Student: Suppose a donor's first-order central-cell shift is small beside the level spacing. Why distrust it?

Lecturer: Fix the model first. An electron of mass m* in one isotropic parabolic valley, in a crystal of dielectric constant ε, feels

V = −[e²/(4πε₀εr)] [1 + (ε − 1) exp(−r/r₀)].

Measure lengths in a* = 4πε₀εħ²/(m*e²) and energies in Ry* = ħ²/(2m*a*²). With x = r/a*, ρ = r₀/a* and g = ε − 1, the envelope F obeys

(−∇² − 2/x + U)F = EF, where U = −2g exp(−x/ρ)/x.

Without U the ground state is F₀ = exp(−x)/√π, with E = −1 and radial probability density w = 4x² exp(−2x). Projecting the equation on F₀ gives the shift

ΔE = ⟨F₀|U|F⟩/⟨F₀|F⟩.

The assumption enters here: we put F = F₀, leaving the envelope undistorted. With b = 2 + 1/ρ and integrals from 0 to ∞,

E₁ = ∫wU dx = −8g/b² = −2g/[1 + 1/(2ρ)]²,

which tends to −8gρ² for ρ ≪ 1.

Student: So gρ² is the small parameter.

Lecturer: Drop the assumption and see. Write F = F₀(1 + f). To first order in g, with primes for d/dx,

(wf′)′ = w(U − E₁).

Integrating, with wf′ zero at the origin, gives

wf′ = E₁[(1 + 2x + 2x²) exp(−2x) − (1 + bx) exp(−bx)].

Hence f′(0) = −g. Across a small cell of radius ρ the distortion is of order gρ.

Student: But a small cell holds little probability. Does the energy notice?

Lecturer: That cell is where U acts. Expand ΔE to second order in g and integrate by parts:

E₂ = ∫wf(U − E₁) dx = −∫w(f′)² dx = −E₁²J/4,

J = ∫[(1 + 2x + 2x²) exp(−x) − (1 + bx) exp(−(b − 1)x)]² dx/x².

Another integration by parts lowers 1/x² to 1/x, leaving elementary exponential integrals and Frullani integrals:

J = 3 − 8/b + b²/[2(b − 1)] + 2 ln{b²/[4(b − 1)]}.

Student: Can I check that?

Lecturer: Let r₀ → ∞. Then b = 2, J = 1 and E₁ + E₂ = −2g − g², the shift to the unscreened Coulomb level −(1 + g)². In the opposite limit, ρ → 0, J grows as 1/(2ρ), so

E₂ → −8g²ρ³ and E₂/E₁ → gρ = (ε − 1)r₀/a*.

First order therefore needs gρ ≪ 1, which for small ρ is stricter than gρ² ≪ 1.

Student: How large is the correction for bismuth in silicon?

Lecturer: Take the compiled ε = 11.7 (Ioffe Institute), and assume m* = 0.3 electron masses and r₀ = 0.1 nm. Bismuth is represented by that assumed r₀, so the results are the model's. We get a* = 2.06 nm, Ry* = 29.8 meV and gρ = 0.518. Then E₁ = −4.98 meV, against a 1s–2s spacing of 22.4 meV. Yet E₂ = −3.75 meV, which is 75 percent of E₁.

Student: Higher orders might cancel it.

Lecturer: The variational theorem rules that out. Diagonalising the full Hamiltonian in the nine functions exp(−2ᵏx), k = −1, 0, …, 7, gives a shift of −19.7 meV, which is 4.0 times E₁, and the model's true ground level lies no higher. For this model donor, first order supplies less than half of the shift, and even E₁ + E₂ falls short.

The plot below shows the magnitudes of E₁, E₁ + E₂ and the variational shift against r₀, with ε = 11.7 and m* = 0.3 electron masses held fixed. The three lie close together for the smallest cells and separate as gρ grows. At the r₀ = 0.1 nm assumed for bismuth, |E₁| is still well below the 1s–2s spacing, while the variational shift has almost reached it.

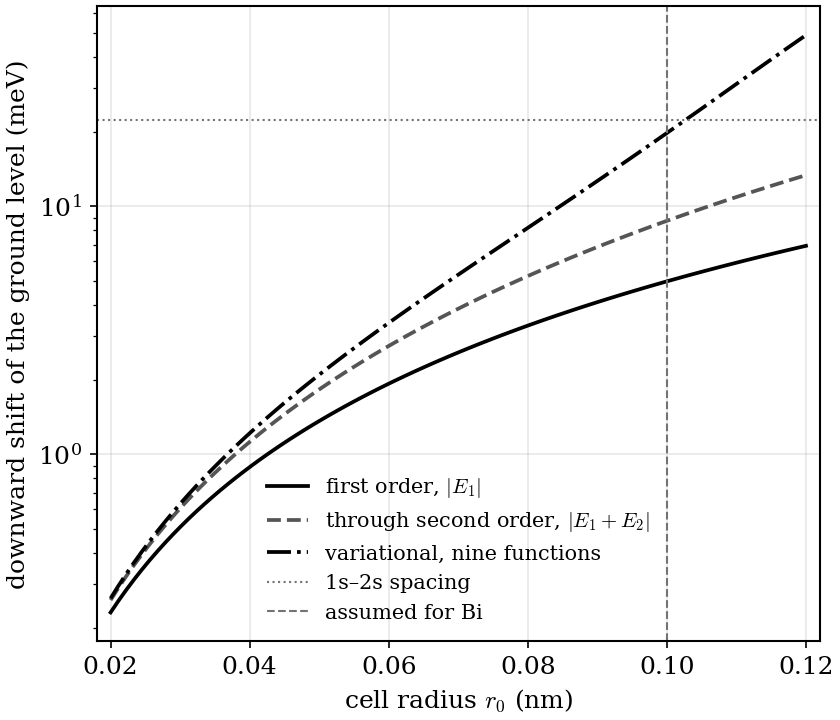

